# Ultraviolet absorbance of phosphine across a hydrogen gap with a temperature gradient

## Problem

I send a narrow monochromatic ultraviolet beam straight across the gas gap of a vapour-epitaxy reactor, from a cold window to a hot window and normal to both. The gap holds phosphine in hydrogen. My data are:

| Quantity | Symbol | Value |
|---|---|---|
| Cold-side gas temperature | $T_c$ | 300 K |
| Hot-side gas temperature | $T_h$ | 750 K |
| Total pressure | $p$ | 100 mbar = 10000 Pa |
| Phosphine mole fraction | $x$ | 0.01 |
| Path length in the gas | $l$ | 2 cm |
| Absorption cross-section of phosphine at the beam wavelength (assumed) | $\sigma$ | 10⁻¹⁷ cm² |

The cross-section is a model parameter, so the absorbances and the mole fractions inferred from them belong to the model.

My premises are:

- The gas is ideal, and $p$ and $x$ are uniform along the beam.
- The temperature rises linearly from $T_c$ to $T_h$.
- Phosphine is the sole absorber, and $\sigma$ depends on neither temperature nor intensity.
- Scattering is left out, and window losses are divided out of the transmittance.

I want four things:

1. The natural absorbance $A=\ln(I_0/I)$ and the transmittance $I/I_0$, where $I_0$ and $I$ are the intensities entering and leaving the gas.
2. The point on the path at which half of the absorbance has accumulated.
3. The phosphine mole fraction that belongs to a made-up transmittance reading of 0.72, and the error I would make by using the arithmetic mean temperature instead of the true profile.
4. The error in the inferred mole fraction if the hot side is really 10 K hotter than I believe.

## Solution

### Deriving the absorbance

I measure $z$ from the cold window. The ideal gas law gives the local phosphine number density

$$n(z)=\frac{x\,p}{k\,T(z)},$$

where $k$ is the Boltzmann constant. Since Pa = J/m³, the unit of $p/(kT)$ is (J/m³)/J = m⁻³, as it should be.

At the cold side the density is 2.41 × 10¹⁶ cm⁻³, and at the hot side it is 9.66 × 10¹⁵ cm⁻³. The gas therefore absorbs more strongly per unit length near the cold window.

The Beer–Lambert law for a thin slice is $dI=-\sigma n(z) I\,dz$. I divide by $I$ and integrate over the path:

$$A=\ln\frac{I_0}{I}=\frac{\sigma x p}{k}\int_0^l\frac{dz}{T(z)}.$$

For the linear profile

$$T(z)=T_c+(T_h-T_c)\frac{z}{l},\qquad dz=\frac{l\,dT}{T_h-T_c},$$

so the integral becomes one over temperature:

$$A=\frac{\sigma x p\,l}{k(T_h-T_c)}\int_{T_c}^{T_h}\frac{dT}{T}
=\frac{\sigma x p\,l}{k}\,\frac{\ln(T_h/T_c)}{T_h-T_c}.$$

It helps me to write this with the logarithmic mean temperature

$$T_L=\frac{T_h-T_c}{\ln(T_h/T_c)},\qquad A=\frac{\sigma x p\,l}{kT_L}.$$

The gap absorbs like an isothermal gas at $T_L$ with the same $x$, $p$ and $l$. As $T_h\to T_c$, $T_L\to T_c$ and the isothermal formula returns.

### 1. Absorbance and transmittance

The logarithm is $\ln(T_h/T_c)=$ 0.916, and the temperature difference is 450 K. Hence

$T_L$ = 491 K.

The phosphine column density is

$N = xpl/(kT_L)$ = 2.95 × 10¹⁶ cm⁻².

Multiplying by the cross-section cancels the units, cm² × cm⁻² = 1:

$A=\sigma N$ = **0.295**.

The transmittance is $I/I_0=e^{-A}$ = **0.745**.

### 2. Where half of the absorbance accumulates

If I stop the integral at $z$, I get the absorbance accumulated so far:

$$A(z)=\frac{\sigma x p\,l}{k(T_h-T_c)}\ln\frac{T(z)}{T_c}.$$

Setting $A(z_{1/2})=A/2$ requires $\ln(T/T_c)=\tfrac12\ln(T_h/T_c)$, so the temperature there is the geometric mean $\sqrt{T_cT_h}$. The linear profile then gives

$$\frac{z_{1/2}}{l}=\frac{\sqrt{T_cT_h}-T_c}{T_h-T_c}
=\frac{\sqrt{T_c}}{\sqrt{T_h}+\sqrt{T_c}}
=\frac{1}{1+\sqrt{T_h/T_c}}.$$

With my data the temperature at this point is 474 K, and

$z_{1/2}$ = **0.775 cm**, a fraction 0.387 of the path.

The point lies on the cold side of the middle. The beam signal thus gives the cold half of the gap more weight than the hot half.

### 3. Mole fraction from a transmittance reading

I solve the absorbance formula for $x$:

$$x=\frac{A\,kT_L}{\sigma p\,l}.$$

The reading 0.72 corresponds to $A=-\ln(I/I_0)$ = 0.329. In the quotient, $kT_L$ has the unit J and $\sigma p l$ has the unit m² × (J/m³) × m = J, so $x$ is a pure number:

$x$ = **0.0111**.

Now I replace the profile by its arithmetic mean, $T_a=(T_c+T_h)/2$ = 525 K. The same reading would give

$x_a=A\,kT_a/(\sigma p l)$ = 0.0119.

The ratio is $x_a/x=T_a/T_L$, so I would report a mole fraction that is **6.90 % too high**. The cross-section cancels from this ratio, so the percentage does not depend on its assumed value.

The sign follows from pairing points at equal distances from the middle of the path. Their temperatures are $T_a-d$ and $T_a+d$, and for $0<d<T_a$

$$\frac{1}{T_a-d}+\frac{1}{T_a+d}=\frac{2T_a}{T_a^2-d^2}>\frac{2}{T_a}.$$

Each pair holds more phosphine than two points at $T_a$ would. The path average of $1/T$ therefore exceeds $1/T_a$, which means $T_L<T_a$.

How hot can the hot side be before the arithmetic mean temperature noticeably spoils the inferred mole fraction? I plot the relative excess $T_a/T_L-1$ against $T_h$, with the cold side held at $T_c$ = 300 K. The excess is slight while the two sides are close in temperature, then climbs steadily and reaches 6.90 % at my hot-side temperature of 750 K.

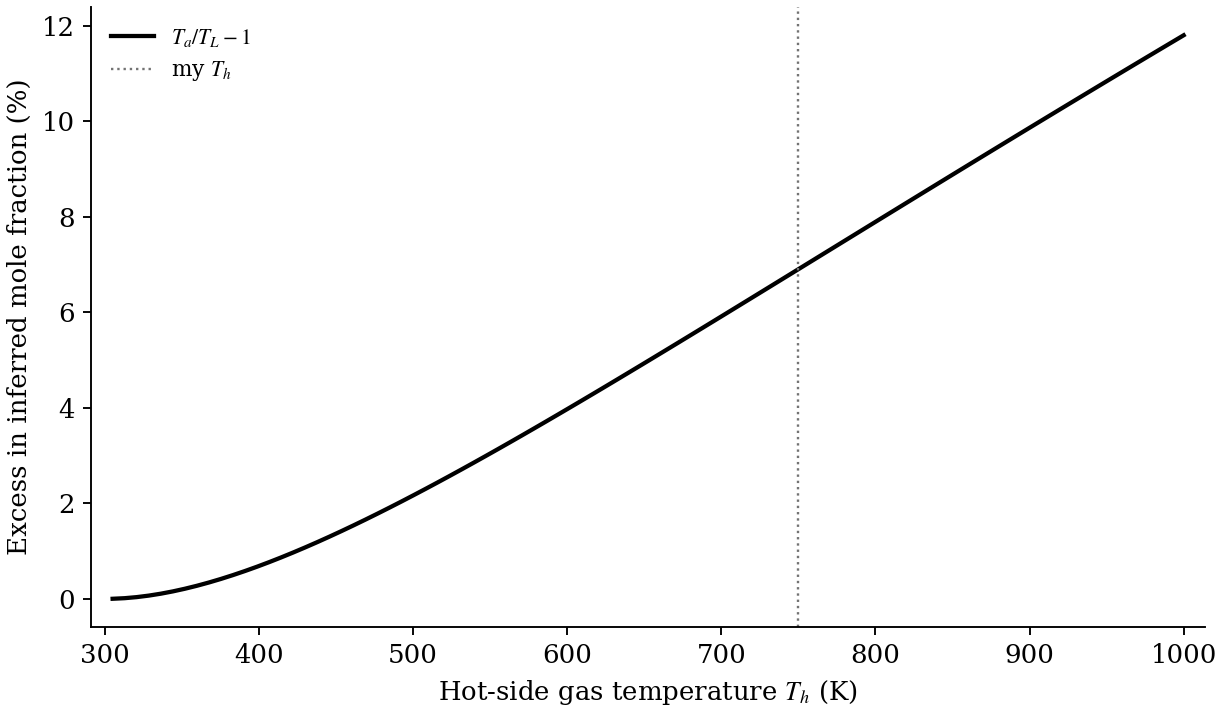

### 4. Error from a misjudged hot-side temperature

At fixed $x$, $p$, $l$, $\sigma$ and $T_c$, I differentiate $\ln A$:

$$\frac{\partial\ln A}{\partial T_h}=\frac{1}{T_h\ln(T_h/T_c)}-\frac{1}{T_h-T_c}.$$

Both terms have the unit K⁻¹. With my data the derivative is −0.0767 % per kelvin. It is negative because a hotter hot side thins the gas along the path.

For the finite error I can compare two logarithmic means directly. Let the true hot-side temperature be $T_h'=T_h+\Delta T$, with $\Delta T$ = 10 K, and let $T_L'$ be the logarithmic mean of $T_c$ and $T_h'$. The gas produces $A=\sigma x p l/(kT_L')$, but I interpret it with $T_L$:

$$\frac{x_{\text{inferred}}}{x_{\text{true}}}=\frac{T_L}{T_L'}.$$

Here $T_L'$ = 495 K, so the inferred mole fraction is **0.760 % too low**. The derivative multiplied by $\Delta T$ predicts a shortfall of 0.767 %.

If a controller held the inferred mole fraction at its set point, it would raise the true one by the factor $T_L'/T_L$, an excess of 0.766 %.